Dear Marta,

The curvature of a wafer with parallel copper lines on its front keeps the same saddle part, whatever the force of a thin uniform isotropic film on its back. The six problems below derive the size of that saddle part, show what the backside film can and cannot remove, and end with a 300 mm silicon wafer carrying dense copper lines and a backside oxide.

CONVENTIONS

The axis x runs along the lines, y runs across them, and z points out of the front face, with z = 0 at mid-thickness. The wafer has thickness h and radius a, and w(x,y) is its displacement along z. The curvatures are kx = ∂²w/∂x² and ky = ∂²w/∂y², so positive curvature means that the rim rises towards the front. A film force F is the film stress integrated over the film thickness, in N/m, positive in tension. The front film has forces Fx and Fy, and the backside film has the same force Fb in every in-plane direction.

The premises are these. The bare wafer is flat, free of supports and weightless. Slopes are small and the strain is linear in w. The films are so thin that their stiffness is neglected and their forces act at z = ±h/2. All forces are uniform over the wafer.

PROBLEM 1. FROM FILM FORCES TO CURVATURES

The wafer is an elastic plate with Young's modulus E and Poisson ratio ν in plane stress. Find kx and ky for given Fx, Fy and Fb.

Solution. Bending adds the strains −z kx and −z ky to a uniform mid-plane strain. The bending part of the wafer stress along x is therefore

σx = −E z (kx + ν ky)/(1 − ν²).

Its moment about the mid-plane is

∫ σx z dz = −D (kx + ν ky), with D = E h³/[12(1 − ν²)],

where the integral runs from −h/2 to h/2. The uniform strain contributes no moment, because z integrates to zero over the thickness.

A free stack carries no net moment. The front film contributes Fx h/2 and the backside film −Fb h/2, so

D (kx + ν ky) = (Fx − Fb) h/2,
D (ky + ν kx) = (Fy − Fb) h/2.

To solve for kx, subtract ν times the second line from the first. The left side becomes D(1 − ν²) kx = E h³ kx/12, and hence

kx = 6 [Fx − Fb − ν (Fy − Fb)]/(E h²),
ky = 6 [Fy − Fb − ν (Fx − Fb)]/(E h²).

These curvatures are uniform. The total moment of wafer and films vanishes at every point, so the condition of a moment-free rim is met as well. Without a backside film and with Fx = Fy = F, both lines reduce to Stoney's formula, k = 6(1 − ν)F/(E h²).

PROBLEM 2. WHAT A BLANKET BACKSIDE FILM LEAVES BEHIND

(a) Split the curvature into a mean part m = (kx + ky)/2 and a saddle part s = (kx − ky)/2. How does each depend on Fb?
(b) Choose Fb so that m = 0 and give the remaining curvatures.
(c) Which changes of the film pattern would remove the saddle?

Solution. (a) Half the sum and half the difference of the results of Problem 1 are

m = 3(1 − ν)(Fx + Fy − 2Fb)/(E h²),
s = 3(1 + ν)(Fx − Fy)/(E h²).

The backside force has dropped out of s. An isotropic film bends the plate equally along x and y, so it shifts kx and ky by the same amount and leaves their difference alone. No blanket isotropic film thin enough for its stiffness to be neglected changes the saddle part.

(b) The mean curvature vanishes for

Fb = (Fx + Fy)/2,

and what remains is

kx = −ky = 3(1 + ν)(Fx − Fy)/(E h²).

The sign of Fb matters. If the front forces are tensile on average, the backside film has to be tensile too, since both films then pull on opposite faces and their moments oppose each other. A compressive backside film would add to the mean curvature. With Fx > Fy the wafer curls towards the front along the lines and towards the back across them.

(c) Let the backside film have different forces Bx and By. The same algebra gives

s = 3(1 + ν)[(Fx − Fy) − (Bx − By)]/(E h²),

so the saddle vanishes when Bx − By = Fx − Fy. A backside line pattern parallel to the front one, with the same force difference, meets this condition.

A second route stays on the front. Add an identical line level turned by a right angle. It contributes Fy along x and Fx along y, and the front total becomes Fx + Fy in both directions. The saddle is gone, and a blanket backside film of force Fx + Fy then removes the mean curvature as well.

PROBLEM 3. WHAT YOUR HEIGHT MAP WILL SHOW

(a) Find the peak-to-valley height P of the wafer for given m and s.
(b) Find the root-mean-square height about the best-fit plane.
(c) Over which interval of Fb does P stay at its minimum?

Solution. (a) With kx = m + s and ky = m − s, the shape in polar coordinates is

w = (r²/2)(m + s cos 2θ),

where θ is measured from the lines. The centre lies at w = 0, and along each radius the height grows in magnitude as r², so the extremes lie on the rim or at the centre.

If |m| ≤ |s|, the rim runs from (a²/2)(m − |s|), which is not positive, to (a²/2)(m + |s|), which is not negative. The difference is

P = a² |s|.

If |m| > |s|, the whole rim lies on one side of the centre, and

P = (a²/2)(|m| + |s|),

which is larger than a²|s|. The smallest peak-to-valley height that a blanket film can reach is therefore a²|s|.

Subtracting a tilted plane does not lower it. The shape is the same at opposite points of the wafer, while a tilt has opposite signs there. At one of two opposite highest points the tilt adds a non-negative height, so the maximum cannot fall. By the same argument the minimum cannot rise.

(b) Because w is even, the best-fit plane is level and lies at the mean height m a²/4. Over the disc the averages are ⟨r²⟩ = a²/2, ⟨r⁴⟩ = a⁴/3 and ⟨cos² 2θ⟩ = 1/2, and the cross term with cos 2θ averages to zero. The mean part contributes (m²/4)(a⁴/3 − a⁴/4) to the variance and the saddle part (s²/4)(a⁴/3)(1/2). Together,

rms² = a⁴ (m² + 2s²)/48.

This has a single minimum at m = 0, where rms = a²|s|/√24.

(c) The condition |m| ≤ |s| with the results of Problem 2 reads

|Fb − (Fx + Fy)/2| ≤ [(1 + ν)/(1 − ν)] |Fx − Fy|/2.

Inside this interval P does not respond to the backside film at all. At either end one of the two curvatures is zero and the wafer is a cylinder. In the middle it is the symmetric saddle. All these shapes share one peak-to-valley height, so a single value of P inside the interval does not show whether m = 0. Two diametral scans do: the rise from centre to rim is a²kx/2 along the lines and a²ky/2 across them, and m = 0 is the point at which the two rises are equal and opposite.

PROBLEM 4. WHICH E AND ν FOR A SILICON WAFER

Silicon is cubic, not isotropic. Take a (001) wafer with lines along [110]. Express E and ν for use in Problems 1 to 3 by the elastic constants C11, C12 and C44.

Solution. Let axes 1, 2 and 3 be the cube axes, with 3 along z. The faces are free, so σ3 = 0, which gives ε3 = −(C12/C11)(ε1 + ε2). Inserting this in Hooke's law yields

σ1 + σ2 = B (ε1 + ε2), with B = C11 + C12 − 2C12²/C11,
σ1 − σ2 = (C11 − C12)(ε1 − ε2),
σ12 = 2C44 ε12.

Now turn to the line axes, x along [110] and y along [−110]. The sums are unchanged by the rotation: σx + σy = σ1 + σ2, and likewise for the strains. The differences become shears of the cube axes: σx − σy = 2σ12 and εx − εy = 2ε12. Hence

σx + σy = B (εx + εy),
σx − σy = 2C44 (εx − εy).

The shear σxy depends on εxy alone, so forces along x and y cause no twist. An isotropic plate in plane stress obeys the same two equations with E/(1 − ν) in place of B and E/(1 + ν) in place of 2C44. Problem 1 used nothing else about the plate, so its result carries over with

E = 4 B C44/(B + 2C44), ν = (B − 2C44)/(B + 2C44).

The saddle takes a simple form, because it contains E and ν through E/(1 + ν) alone:

s = 3(Fx − Fy)/(2C44 h²) for lines along [110].

For lines along [100] the axes x and y are cube axes, and C11 − C12 replaces 2C44:

s = 3(Fx − Fy)/[(C11 − C12) h²] for lines along [100].

With the compiled values C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa (Oses 2018), the [110] lines see E = 169 GPa and ν = 0.0625. For equal film forces, turning the lines from [110] to [100] multiplies the saddle by 2C44/(C11 − C12) = 1.56.

PROBLEM 5. THE TWO FORCES OF A LINE ARRAY

A front film of thickness t consists of copper lines that fill a fraction f of each pitch, with oxide in the gaps. Relative to the wafer, unconstrained copper would shrink by a strain e in every direction on cooling, and the oxide by nothing. Find Fx and Fy.

Solution. I use a slab model. Copper and oxide are isotropic elastic slabs with constants Ec, νc and Ed, νd, each with uniform stress and with σz = 0. Along the lines every slab follows the wafer. Across the lines the strain follows the wafer on average over one pitch. The stress q across the lines is the same in both materials, because it is handed from slab to slab through the sidewalls.

Along the lines the copper is stretched elastically by e and the oxide by zero:

σc = Ec e + νc q, σd = νd q.

Across the lines the elastic strains follow from Hooke's law with these stresses:

copper: q(1 − νc²)/Ec − νc e,
oxide: q(1 − νd²)/Ed.

The copper's total strain relative to the wafer is its elastic strain minus e. The average over a pitch has to vanish:

f [q(1 − νc²)/Ec − νc e − e] + (1 − f) q(1 − νd²)/Ed = 0.

Solving for q gives

q = f(1 + νc) e / [f(1 − νc²)/Ec + (1 − f)(1 − νd²)/Ed].

A cut normal to x passes through both materials, and a cut normal to y meets the stress q. The forces are

Fx = t [f(Ec e + νc q) + (1 − f) νd q],
Fy = t q.

For f = 1 both become t Ec e/(1 − νc), the force of a continuous film, and the saddle vanishes. The patterning is what makes the two forces differ.

PROBLEM 6. THE COPPER-LINED WAFER WITH BACKSIDE OXIDE

A (001) silicon wafer has a diameter of 300 mm and a thickness of 775 µm. Its front carries copper lines along [110], 0.5 µm thick, with f = 0.5. The front film was stress-free before the wafer cooled by 100 K. For the gap oxide take an assumed Young's modulus of 70 GPa, an assumed Poisson ratio of 0.17, and, also as an assumption, the thermal expansion of the wafer. The backside oxide has an assumed tensile stress of 100 MPa after cooling. Which backside thickness cancels the mean curvature, and what shape remains?

Solution. The copper is taken as elastic, with randomly oriented grains that share one strain. The Voigt averages then apply:

Kc = (C11 + 2C12)/3, Gc = (C11 − C12 + 3C44)/5,
Ec = 9KcGc/(3Kc + Gc), νc = (3Kc − 2Gc)/[2(3Kc + Gc)].

The compiled copper values C11 = 168.3 GPa, C12 = 121.2 GPa and C44 = 75.7 GPa (Blaschke) give Ec = 145 GPa and νc = 0.323.

The compiled expansion coefficients at 293 K are 16.5 ppm/K for copper and 2.6 ppm/K for silicon (Kaye and Laby Online). Held constant over the cooling interval, they give e = 0.00139. Copper shrinks more than silicon, so the lines end up in tension.

Problem 5 now yields the stresses and forces of the model:

stress in the copper along the lines: 231 MPa
stress across the lines: q = 91.8 MPa
force along the lines: Fx = 61.8 N/m
force across the lines: Fy = 45.9 N/m

Before the backside film is added, Problem 2 with Fb = 0 gives m = 0.00298 1/m and s = 4.98 × 10⁻⁴ 1/m. Here m exceeds s, so the wafer is a bowl opening towards the front, with P = (a²/2)(m + s) = 39.2 µm.

The compensating force is Fb = (Fx + Fy)/2 = 53.8 N/m. Divided by the assumed oxide stress, it calls for a backside thickness of 0.538 µm.

What remains is the saddle

kx = −ky = 3(1 + ν)(Fx − Fy)/(E h²) = 4.98 × 10⁻⁴ 1/m,

a radius of curvature of 2010 m in each direction with opposite signs. Along the lines the rim stands 5.61 µm above the centre, and across them it lies the same distance below. The peak-to-valley height is a²s = 11.2 µm and the rms height is 2.29 µm. The fraction of the original peak-to-valley height that survives is 0.286.

By Problem 3(c), the peak-to-valley height keeps this value while Fb lies within 8.99 N/m of the compensating force, or the oxide thickness within 0.0899 µm of the value above. To centre the process, compare the two diametral scans.

The peak-to-valley height has a flat floor around the compensating thickness, whereas the rms height has a single minimum at m = 0. Both are plotted against the backside oxide thickness for the wafer with lines along [110], with the front forces held at Fx = 61.8 N/m and Fy = 45.9 N/m and the oxide stress at 100 MPa.

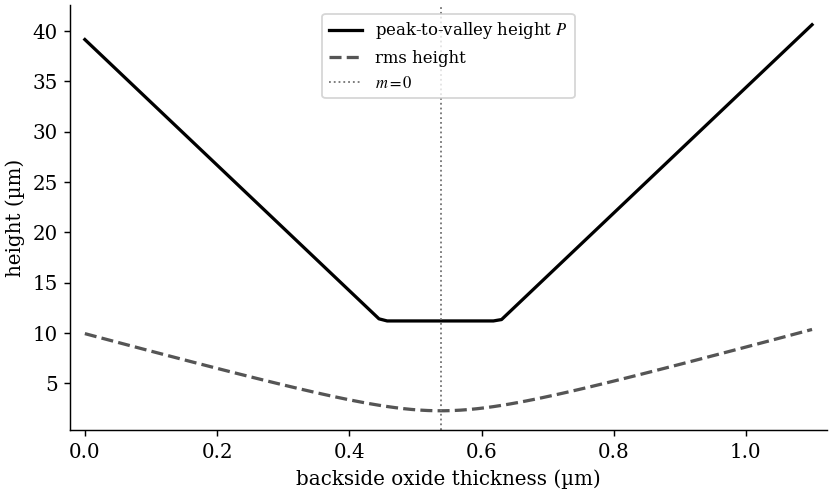

The linear premises can be checked with the same numbers. At the rim on the x axis the slope is kx a. The quadratic strain that the linear theory drops is (kx a)²/2, and the bending strain at the surface is kx h/2. Their ratio is kx a²/h, which equals 0.101 before compensation and 0.0145 after it. Placing the front force at the middle of its film instead of at z = h/2 would change its moment by the fraction t/h = 6.45 × 10⁻⁴.

If the same lines ran along [100], the slab model would give the same Fx and Fy, and the remaining peak-to-valley height would rise to 17.5 µm. A second, identical line level at right angles to the first would bring the saddle to zero. The blanket backside film would then need the force Fx + Fy = 108 N/m, or 1.08 µm of the same oxide, and would leave the wafer flat within this model.

Yours,
Anton